# Closure of the kinetic selectivity window at high precursor flux

## 1. Question and conventions

A SiGe seed and a dielectric mask (nitride spacers) receive the same precursor flux and the same HCl pressure. HCl removes adatoms from the mask and also etches the seed. The **selectivity window** at a given precursor flux is the set of HCl pressures for which the seed grows and the mask stays below a tolerated adatom density. For which fluxes is this set non-empty?

| Symbol | Meaning | Unit |
|---|---|---|
| $\Phi>0$ | total silane plus germane flux onto the surface | cm⁻² s⁻¹ |
| $P\ge 0$ | HCl partial pressure at the surface | Pa |
| $n$ | adatom density on the mask | cm⁻² |
| $n_c$ | tolerated adatom density on the mask | cm⁻² |
| $s_m,\ s_s$ | atoms supplied per arriving molecule, on mask and seed | 1 |
| $\tau$ | adatom lifetime on the mask without HCl | s |
| $k$ | HCl removal coefficient on the mask | Pa⁻¹ s⁻¹ |
| $\eta$ | HCl etch coefficient of the seed | cm⁻² s⁻¹ Pa⁻¹ |

Rates on the seed count Si and Ge atoms together, per area and time.

## 2. Premises

1. Temperature and silane-to-germane ratio are fixed. The flux fractions $x_i$ of the two precursors are then fixed, and the supply $\sum_i s_i x_i\Phi$ is proportional to $\Phi$ on each surface. This defines $s_m$ and $s_s$.
2. Mask adatoms are treated as one species, lost at first order in $n$ with the rate $1/\tau+kP$ per adatom. Consumption by nuclei and exchange with the seed are left out.
3. The mask counts as clean while $n\le n_c$, with $n_c$ independent of $\Phi$ and $P$. This must hold for any duration of the process.
4. The net growth rate of the seed is $G=s_s\Phi-\eta P$. Growth means $G>0$.
5. $s_m,s_s,n_c,\tau,k,\eta$ are positive and do not depend on $\Phi$ or $P$.

## 3. The mask sets a lower limit on HCl

Premise 2 gives the balance

$$\frac{dn}{dt}=s_m\Phi-\Gamma n,\qquad \Gamma=\frac1\tau+kP .$$

With a bare mask at $t=0$ the solution is

$$n(t)=n_\infty\left(1-e^{-\Gamma t}\right),\qquad n_\infty=\frac{s_m\Phi}{1/\tau+kP}.$$

It rises monotonically towards $n_\infty$.

- If $n_\infty\le n_c$, then $n(t)\le n_c$ at all times.
- If $n_\infty>n_c$, the density reaches $n_c$ at the finite time
$$t_c=-\frac1\Gamma\ln\left(1-\frac{n_c}{n_\infty}\right).$$

A clean mask for any duration is therefore equivalent to $n_\infty\le n_c$. Multiplication by the positive loss rate and division by $n_c$ give

$$\frac{s_m\Phi}{n_c}\le\frac1\tau+kP
\quad\Longleftrightarrow\quad
P\ge P_m(\Phi)=\frac1k\left(\frac{s_m\Phi}{n_c}-\frac1\tau\right).$$

The limit $P_m$ is zero at the flux

$$\Phi_0=\frac{n_c}{s_m\tau}.$$

For $\Phi\le\Phi_0$ the mask stays clean without HCl. For $\Phi>\Phi_0$ it needs at least $P_m>0$.

## 4. The seed sets an upper limit on HCl

From premise 4,

$$s_s\Phi-\eta P>0\quad\Longleftrightarrow\quad P<P_s(\Phi)=\frac{s_s\Phi}{\eta}.$$

The inequality is strict: at $P=P_s$ the seed neither grows nor shrinks.

## 5. Existence of the window

Both conditions and $P\ge0$ together require

$$\max(0,P_m)\le P<P_s .$$

Such a $P$ exists if and only if $\max(0,P_m)<P_s$. Since $P_s>0$ for every $\Phi>0$, this reduces to $P_m<P_s$. Subtract the two limits:

$$P_s-P_m=\frac{s_s\Phi}{\eta}-\frac{s_m\Phi}{kn_c}+\frac1{k\tau}
=\frac1k\left(\frac1\tau-\Delta\,\Phi\right),$$

$$\Delta=\frac{s_m}{n_c}-\frac{k s_s}{\eta}.$$

The window exists if and only if $\Delta\,\Phi<1/\tau$. The sign of $\Delta$ decides what follows.

**Case $\Delta>0$.** Division by $\Delta$ keeps the direction of the inequality:

$$\boxed{\;\Phi<\Phi^*=\frac{1/\tau}{\,s_m/n_c-k s_s/\eta\,}\;}$$

At $\Phi=\Phi^*$ the two limits coincide, at

$$P^*=\frac{s_s\Phi^*}{\eta}.$$

The seed does not grow there, so the window is already closed. Above $\Phi^*$ the mask needs more HCl than the seed can bear.

**Case $\Delta\le0$.** The left side of $\Delta\,\Phi<1/\tau$ is zero or negative and the right side is positive. The window exists at every $\Phi>0$ and never closes.

## 6. Form with one dimensionless ratio

Define

$$\rho=\frac{k s_s n_c}{\eta s_m}.$$

Then $\Delta=(s_m/n_c)(1-\rho)$, and for $\rho<1$

$$\Phi^*=\frac{\Phi_0}{1-\rho}.$$

- $\rho<1$ is the closing case, $\rho\ge1$ the open case.
- HCl extends the usable flux range from $\Phi_0$ to $\Phi_0/(1-\rho)$.
- The lifetime $\tau$ does not enter $\rho$. It sets the scale of $\Phi^*$, not whether closure occurs.
- At fixed $\rho<1$, $\Phi^*$ is proportional to $1/\tau$. A longer adatom lifetime lowers the closing flux.

In the plane of $\Phi$ (horizontal) and $P$ (vertical), the window for $\rho<1$ fills a triangle with corners $(0,0)$, $(\Phi_0,0)$ and $(\Phi^*,P^*)$. Its upper edge is the seed line $P=P_s$, which is excluded. Its right edge is the mask line $P=P_m$. For $\rho<1$ the mask line is the steeper of the two, so it meets the seed line.

## 7. Why more HCl does not rescue a high flux

Raise HCl in proportion to the precursor, $P=\chi\Phi$ with a fixed $\chi\ge0$. Seed growth requires $\chi<s_s/\eta$, independent of $\Phi$. The mask condition becomes

$$\Phi\left(\frac{s_m}{n_c}-k\chi\right)\le\frac1\tau .$$

For $\Delta>0$ the bracket is positive for every admissible $\chi$, because $k\chi<ks_s/\eta<s_m/n_c$. Each such recipe therefore has a largest flux,

$$\Phi_\chi=\frac{1/\tau}{s_m/n_c-k\chi}.$$

It increases with $\chi$ and tends to $\Phi^*$ as $\chi\to s_s/\eta$. This recovers the boxed result.

The mechanism is visible in the terms. Supply, HCl removal and seed etching all scale with $\Phi$ along the recipe. The spontaneous loss $1/\tau$ does not. Per unit flux its contribution is $1/(\tau\Phi)$, which falls to zero as $\Phi$ grows. What remains is the comparison of $s_m/n_c$ with $k\chi$, and for $\Delta>0$ the seed forbids a $\chi$ large enough to win it.

## 8. Growth rate inside the window

At fixed $\Phi$, $G$ falls with $P$. The fastest selective growth therefore uses the smallest allowed pressure, $P=\max(0,P_m)$:

$$G_{\rm sel}(\Phi)=
\begin{cases}
s_s\Phi, & \Phi\le\Phi_0,\\[4pt]
\dfrac{\eta}{k}\left(\dfrac1\tau-\Delta\,\Phi\right), & \Phi>\Phi_0 .
\end{cases}$$

The second line is $\eta(P_s-P_m)$ with the difference from Section 5. Both lines agree at $\Phi_0$.

For $\Delta>0$ the first branch rises and the second falls, so the maximum lies at $\Phi_0$, with $P=0$:

$$G_{\max}=s_s\Phi_0=\frac{s_s n_c}{s_m\tau}.$$

In the closing case HCl widens the flux range but does not raise the highest selective growth rate. For $\Delta<0$ the second branch rises too, and $G_{\rm sel}$ grows without bound within the model.

A required growth rate $G\ge G_r>0$ replaces the seed limit by $P\le(s_s\Phi-G_r)/\eta$. Comparison with $P_m$ and with $P\ge0$ gives, for $\Delta>0$,

$$\frac{G_r}{s_s}\le\Phi\le\frac{1/\tau-kG_r/\eta}{\Delta}.$$

This range is non-empty if and only if $G_r\le G_{\max}$. The upper end lies below $\Phi^*$, so a demand on growth rate closes the window earlier.

## 9. From flux to precursor pressure

Let the precursors at the surface be ideal gases with Maxwellian velocities at temperature $T$. For molecules of mass $m_i$ and partial pressure $p_i$, the number density is $p_i/(k_BT)$, and the flux onto a plane is

$$\Phi_i=\frac{p_i}{k_BT}\int_0^\infty v\,\sqrt{\frac{m_i}{2\pi k_BT}}\;e^{-m_iv^2/(2k_BT)}\,dv=\frac{p_i}{\sqrt{2\pi m_ik_BT}} .$$

With total precursor pressure $p$ and germane fraction $y$ of the precursor molecules,

$$\Phi=\frac{p}{\sqrt{2\pi k_BT}}\left(\frac{1-y}{\sqrt{m_{\rm SiH_4}}}+\frac{y}{\sqrt{m_{\rm GeH_4}}}\right).$$

At fixed $T$ and $y$, $\Phi$ is proportional to $p$, so the closing flux corresponds to a closing pressure $p^*$.

## 10. Numerical illustration

**Setting.** Silane, germane and HCl act on a SiGe seed with nitride spacers at 650 °C, so $T=$ 923 K. The germane fraction is $y=$ 0.2. The molecular masses are 32.12 amu for SiH₄ and 76.66 amu for GeH₄.

**Assumed parameters.** The following values define a model system. The results are those of the model, not measured properties of SiGe or nitride.

| Parameter | Assumed value |
|---|---|
| $s_s$ | 10⁻⁴ |
| $s_m$ | 10⁻⁷ |
| $n_c$ | 10¹¹ cm⁻² |
| $\tau$ | 0.1 s |
| $k$ | 0.2 Pa⁻¹ s⁻¹ |
| $\eta$ | 5 × 10¹³ cm⁻² s⁻¹ Pa⁻¹ |
| atomic density of the film | 5 × 10²² cm⁻³ |

**Which case?** The two terms of $\Delta$ are

- $s_m/n_c=$ 1.00 × 10⁻¹⁸ cm²,
- $ks_s/\eta=$ 4.00 × 10⁻¹⁹ cm².

The first is larger and $\rho=$ 0.400, so the window closes.

**Closing point.**

- Without HCl the mask stays clean up to $\Phi_0=$ 1.00 × 10¹⁹ cm⁻² s⁻¹, or $p=$ 7.03 Pa.
- With HCl the window closes at $\Phi^*=$ 1.67 × 10¹⁹ cm⁻² s⁻¹, or $p^*=$ 11.7 Pa.
- The HCl pressure at closure is $P^*=$ 33.3 Pa.

**Two precursor pressures.**

| $p$ (Pa) | $\Phi$ (cm⁻² s⁻¹) | $P_m$ (Pa) | $P_s$ (Pa) | Window |
|---|---|---|---|---|
| 9 | 1.28 × 10¹⁹ | 14.0 | 25.6 | open |
| 15 | 2.13 × 10¹⁹ | 56.7 | 42.7 | closed |

In the closed case, take the HCl pressure $P_s$ that just stops seed growth. The mask density still tends to 1.15 $n_c$, and it passes $n_c$ after $t_c=$ 0.110 s. Any lower HCl pressure gives a higher $n_\infty$.

**Growth rate.** Division by the film's atomic density turns $G$ into a thickness rate. The maximum, at $\Phi_0$ without HCl, is 0.200 nm/s. At $p=$ 9 Pa and $P=P_m$ it is 0.116 nm/s: the higher flux yields slower selective growth, as Section 8 requires for $\Delta>0$.

**Crossing to the open case.** With the other parameters unchanged, $\rho=1$ is reached at $k=\eta s_m/(s_sn_c)=$ 0.500 Pa⁻¹ s⁻¹. For an assumed larger value, $k=$ 1 Pa⁻¹ s⁻¹, the window at $p=$ 15 Pa runs from 11.3 Pa to 42.7 Pa of HCl, and by Section 5 no flux closes it.

The precursor pressure $p$ is varied at 650 °C and $y=$ 0.2, with the other parameters as in the table, and the plot shows the seed limit $P_s$ and the mask limit $\max(0,P_m)$ for both values of $k$. For $k=$ 0.2 Pa⁻¹ s⁻¹ the window between the two limits closes where they cross, at $p^*=$ 11.7 Pa. For $k=$ 1 Pa⁻¹ s⁻¹ the mask limit stays below the seed limit at every $p>0$ shown.

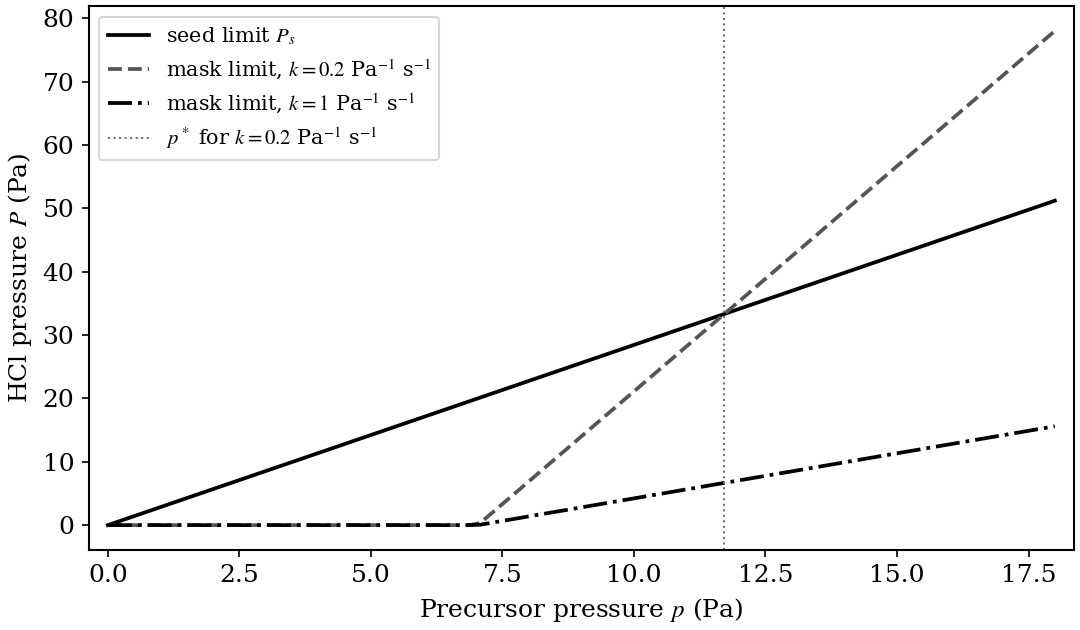

